# Gas-supply limit for reducing a MoO₂ film in H₂ at 1100 K

## Problem

I pass a mixture of hydrogen, water vapour and argon over a model film of composition MoO₂ on a round wafer. I want the fastest oxygen removal that the gas supply permits, before I know anything about the surface kinetics. I count everything per oxygen atom, so the reaction is

$$\tfrac12\,\mathrm{MoO_2(s)}+\mathrm{H_2(g)}\rightleftharpoons\tfrac12\,\mathrm{Mo(s)}+\mathrm{H_2O(g)} .$$

**Given conditions**

| Quantity | Value |
|---|---|
| Temperature $T$ | 1100 K |
| H₂ in feed 1 | 1.9 × 10⁻⁵ mol/s |
| H₂O in feed 1 | 10⁻⁶ mol/s |
| Ar in feed 1 | 3 × 10⁻⁵ mol/s |
| H₂ in feed 2 | 1.4 × 10⁻⁵ mol/s |
| H₂O in feed 2 | 6 × 10⁻⁶ mol/s |
| Ar in feed 2 | 3 × 10⁻⁵ mol/s |
| Wafer diameter $d$ | 200 mm |
| Film thickness $s$ | 100 nm |

**Assumed parameters of the model**

| Quantity | Value |
|---|---|
| Standard reaction Gibbs energy $\Delta G^\circ$ at this temperature, per mole of oxygen atoms | 10 kJ/mol |
| Oxygen atoms per film volume $c_\mathrm{O}$ | 0.1 mol/cm³ |
| Exchange coefficient $k$, for part (d) | 10⁻³ mol/(m² s) |

The numerical results below belong to this model film, since they rest on the assumed parameters.

**Questions**

- (a) At what water fraction does the gas stop reducing the oxide?
- (b) What is the upper limit on the oxygen removal rate with feed 1?
- (c) What is the shortest time in which feed 1 can reduce the whole film, and how much H₂ plus H₂O must flow in that time?
- (d) The local removal rate per area is now $k$ times the distance of the local water fraction from its equilibrium value. What rate do I get with one wafer, and with two identical wafers in series?
- (e) Can feed 2 reduce the film if I add more wafers?

**Premises.** The gas is ideal and isothermal. Mo and MoO₂ are pure solids at unit activity, and the reaction above is the only one. The gas has one composition across each cross-section of the flow, and axial diffusion is left out of the model. The amount of gas stored in the reactor is steady.

## Solution

### Conventions

I write $F$ for the molar flow of H₂ plus H₂O, without argon. The water fraction $Y$ has the same basis:

$$Y=\frac{\dot n_{\mathrm{H_2O}}}{\dot n_{\mathrm{H_2}}+\dot n_{\mathrm{H_2O}}},\qquad \frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}=\frac{Y}{1-Y}.$$

The inlet value is $y$. The pressure ratio contains neither the argon flow nor the total pressure, because both cancel.

For feed 1, $F$ = 1.9 × 10⁻⁵ mol/s + 10⁻⁶ mol/s = 2.00 × 10⁻⁵ mol/s, and $y$ = 10⁻⁶ mol/s ÷ 2.00 × 10⁻⁵ mol/s = 0.0500.

### (a) The equilibrium water fraction

The reaction Gibbs energy per mole of oxygen atoms is

$$\Delta G=\Delta G^\circ+RT\ln\frac{Y}{1-Y}=RT\ln\frac{Y/(1-Y)}{K},\qquad K=e^{-\Delta G^\circ/RT}.$$

At equilibrium $\Delta G=0$, so $Y/(1-Y)=K$ and

$$y_\mathrm{eq}=\frac{K}{1+K}.$$

Since $Y/(1-Y)$ rises with $Y$, $\Delta G$ is negative for $Y<y_\mathrm{eq}$ and positive for $Y>y_\mathrm{eq}$. Net reduction can therefore run below $y_\mathrm{eq}$ and cannot run above it.

With $RT$ = 9.15 kJ/mol I get $\Delta G^\circ/RT$ = 1.09, then $K$ = 0.335 and $y_\mathrm{eq}$ = **0.251**.

I check the sign with a closed batch. One mole of H₂ plus H₂O sits over excess oxide, with the sum of the two partial pressures fixed. If a fraction $x$ is water, the part of the Gibbs energy that depends on $x$ is

$$\frac{G(x)}{RT}=x\,\frac{\Delta G^\circ}{RT}+x\ln x+(1-x)\ln(1-x).$$

Its derivative is $\Delta G^\circ/RT+\ln[x/(1-x)]$, and its second derivative $1/x+1/(1-x)$ is positive. The single minimum is at $x/(1-x)=K$. A numerical minimisation of $G(x)$ puts it at $x$ = 0.251, in agreement with the value above.

The per-atom count matters for $K$. Written for a whole formula unit, MoO₂ + 2H₂ = Mo + 2H₂O, the reaction has the Gibbs energy $2\Delta G^\circ$ and the constant $K^2=(p_{\mathrm{H_2O}}/p_{\mathrm{H_2}})^2$. The square root must be taken before the constant enters $K/(1+K)$.

### (b) The supply limit

Each oxygen atom that leaves the solid turns one H₂ into one H₂O. Hence $F$ is the same at inlet and outlet, and the oxygen balance gives the removal rate in moles of oxygen atoms per time:

$$\dot N_\mathrm{O}=F\,(y_\mathrm{out}-y).$$

It remains to bound $y_\mathrm{out}$. Let $a$ be the oxide area that the gas has already passed, and $r$ the local removal rate per area. Then

$$F\,\frac{dY}{da}=r .$$

Suppose that $y<y_\mathrm{eq}$ but $y_\mathrm{out}>y_\mathrm{eq}$. Then $Y$ passes through $y_\mathrm{eq}$ for a last time and lies above it from there to the outlet. Somewhere on that stretch $dY/da>0$, so $r>0$ at a point where $Y>y_\mathrm{eq}$. This contradicts part (a). Therefore $y_\mathrm{out}\le y_\mathrm{eq}$, and

$$\boxed{\;\dot N_\mathrm{O}\le \dot N_\mathrm{max}=F\left(\frac{K}{1+K}-y\right),\qquad y\le\frac{K}{1+K}\;}$$

Neither the area nor a rate constant appears in this limit.

For feed 1:

$\dot N_\mathrm{max}$ = 2.00 × 10⁻⁵ mol/s × (0.251 − 0.0500) = **4.02 × 10⁻⁶ mol/s** of oxygen atoms.

The reaction forms half a mole of Mo per mole of oxygen atoms, so metal appears at no more than 2.01 × 10⁻⁶ mol/s.

As a check I solve the outlet equilibrium directly for the converted share $z$ of the flow $F$:

$$\frac{y+z}{1-y-z}=K .$$

The numerical root is $z$ = 0.201, and $Fz$ = 4.02 × 10⁻⁶ mol/s reproduces the limit.

### (c) Shortest time and least gas

The wafer area is $A=\pi d^2/4$ = 314 cm². The film holds

$$n_\mathrm{O}=c_\mathrm{O}\,A\,s$$

or 0.1 mol/cm³ × 314 cm² × 1.00 × 10⁻⁵ cm = 3.14 × 10⁻⁴ mol of oxygen atoms.

The remaining amount $n$ obeys $dn/dt=-\dot N_\mathrm{O}\ge-\dot N_\mathrm{max}$. Integration from $n_\mathrm{O}$ down to zero gives

$$t\ge t_\mathrm{min}=\frac{n_\mathrm{O}}{F\,(y_\mathrm{eq}-y)} .$$

So $t_\mathrm{min}$ = 3.14 × 10⁻⁴ mol ÷ 4.02 × 10⁻⁶ mol/s = **78.2 s**.

The H₂ plus H₂O that flows in this time is

$$F\,t_\mathrm{min}=\frac{n_\mathrm{O}}{y_\mathrm{eq}-y},$$

which is **0.00156 mol**, or 4.98 mol of H₂ plus H₂O per mole of oxygen atoms. A larger $F$ at the same $y$ shortens the time, but leaves this least amount of gas unchanged.

### (d) A finite exchange rate

Now $r=k\,(y_\mathrm{eq}-Y)$, with the same $k$ over the whole exposed area. The balance becomes

$$F\,\frac{dY}{da}=k\,(y_\mathrm{eq}-Y),\qquad Y(0)=y .$$

I separate the variables and integrate over the area $A$:

$$\int_y^{y_\mathrm{out}}\frac{dY}{y_\mathrm{eq}-Y}=\ln\frac{y_\mathrm{eq}-y}{y_\mathrm{eq}-y_\mathrm{out}}=\frac{kA}{F}.$$

Solving for $y_\mathrm{out}$ and inserting it in the oxygen balance gives

$$\dot N_\mathrm{O}=F\,(y_\mathrm{eq}-y)\left(1-e^{-kA/F}\right).$$

The exponent is dimensionless: $k$ in mol/(m² s) times $A$ in m², divided by $F$ in mol/s. For one wafer $kA/F$ = 1.57. For two in series the area doubles, and so does the exponent.

| Exposed area | $kA/F$ | Outlet water fraction | $\dot N_\mathrm{O}$ (mol/s) | $\dot N_\mathrm{O}/\dot N_\mathrm{max}$ |
|---|---|---|---|---|
| one wafer | 1.57 | 0.209 | 3.18 × 10⁻⁶ | 0.792 |
| two wafers | 3.14 | 0.242 | 3.85 × 10⁻⁶ | 0.957 |
| $A\to\infty$ | $\infty$ | 0.251 | 4.02 × 10⁻⁶ | 1 |

Doubling the area multiplies the rate by 1.21, not by 2, because the second wafer receives gas that the first has already moistened. The second wafer alone contributes 6.62 × 10⁻⁷ mol/s.

The two ends of the formula separate the two controls. For $kA/F\to0$ the bracket tends to $kA/F$, and the rate becomes $kA(y_\mathrm{eq}-y)$, which is set by the surface. For $kA/F\to\infty$ it becomes $F(y_\mathrm{eq}-y)$, which is set by the supply.

The passage from surface control to supply control is plotted for feed 1 as the removal rate against the exposed area $A$, with $T$ = 1100 K, $F$ = 2.00 × 10⁻⁵ mol/s, $y$ = 0.0500 and $k$ = 10⁻³ mol/(m² s) held fixed. The full result follows the smaller of the two limiting rates at both ends and falls farthest below it where the limits meet, at $A=F/k$ = 200 cm². One wafer already lies beyond this point, so the second adds much less than the first.

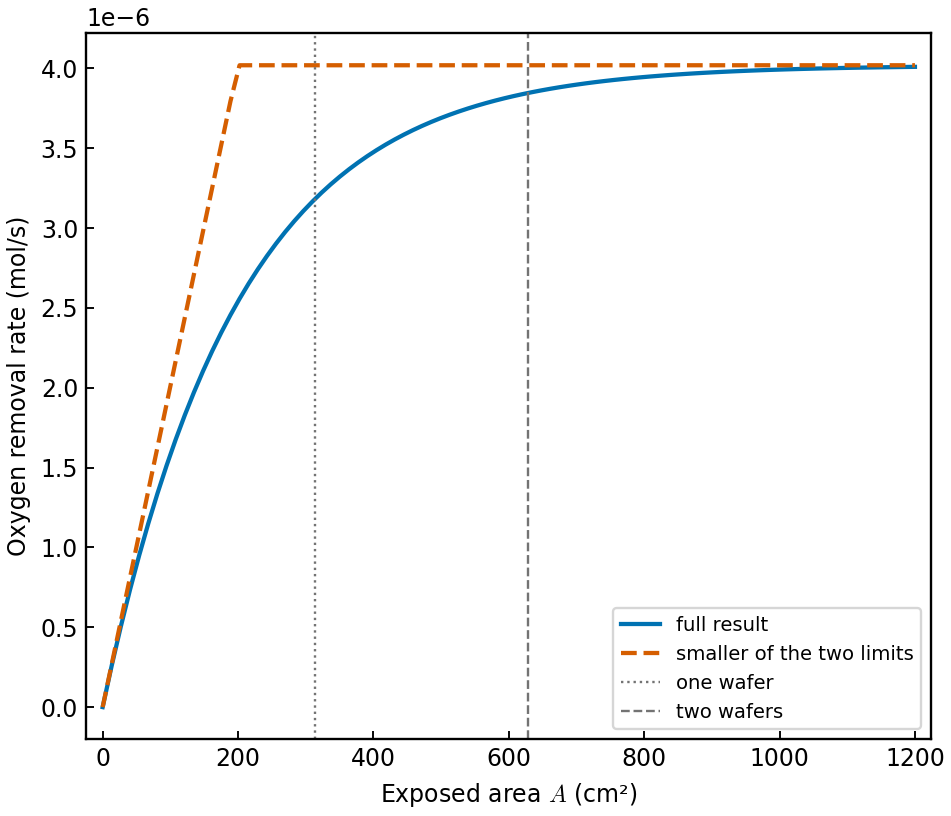

### (e) The wetter feed

Feed 2 has $F$ = 1.4 × 10⁻⁵ mol/s + 6 × 10⁻⁶ mol/s = 2.00 × 10⁻⁵ mol/s and $y$ = 0.300. This lies above $y_\mathrm{eq}$ = 0.251. The reaction Gibbs energy at the inlet is

$\Delta G$ = 10 kJ/mol + 9.15 kJ/mol × ln(0.429) = 2.25 kJ/mol,

which is positive, so reduction cannot start there.

It cannot start further downstream either. To fall below $y_\mathrm{eq}$, $Y$ would have to decrease at a point where $Y<y_\mathrm{eq}$. That means net oxidation where $\Delta G<0$ for reduction, which the second law forbids. The gas thus stays at or above $y_\mathrm{eq}$ over any area, and **feed 2 reduces no oxide, however many wafers I add**.

The same argument covers the boundary $y=y_\mathrm{eq}$. There $Y$ can neither rise above nor fall below its inlet value, so $r=0$ everywhere. At a total H₂ plus H₂O flow of 2.00 × 10⁻⁵ mol/s, reduction stops when the inlet water flow reaches $F\,y_\mathrm{eq}$ = 5.02 × 10⁻⁶ mol/s. To make the wetter feed reducing at its present water flow, I must raise its H₂ flow above

$$\dot n_{\mathrm{H_2}}=\frac{\dot n_{\mathrm{H_2O}}}{K},$$

which is 6 × 10⁻⁶ mol/s ÷ 0.335 = **1.79 × 10⁻⁵ mol/s**.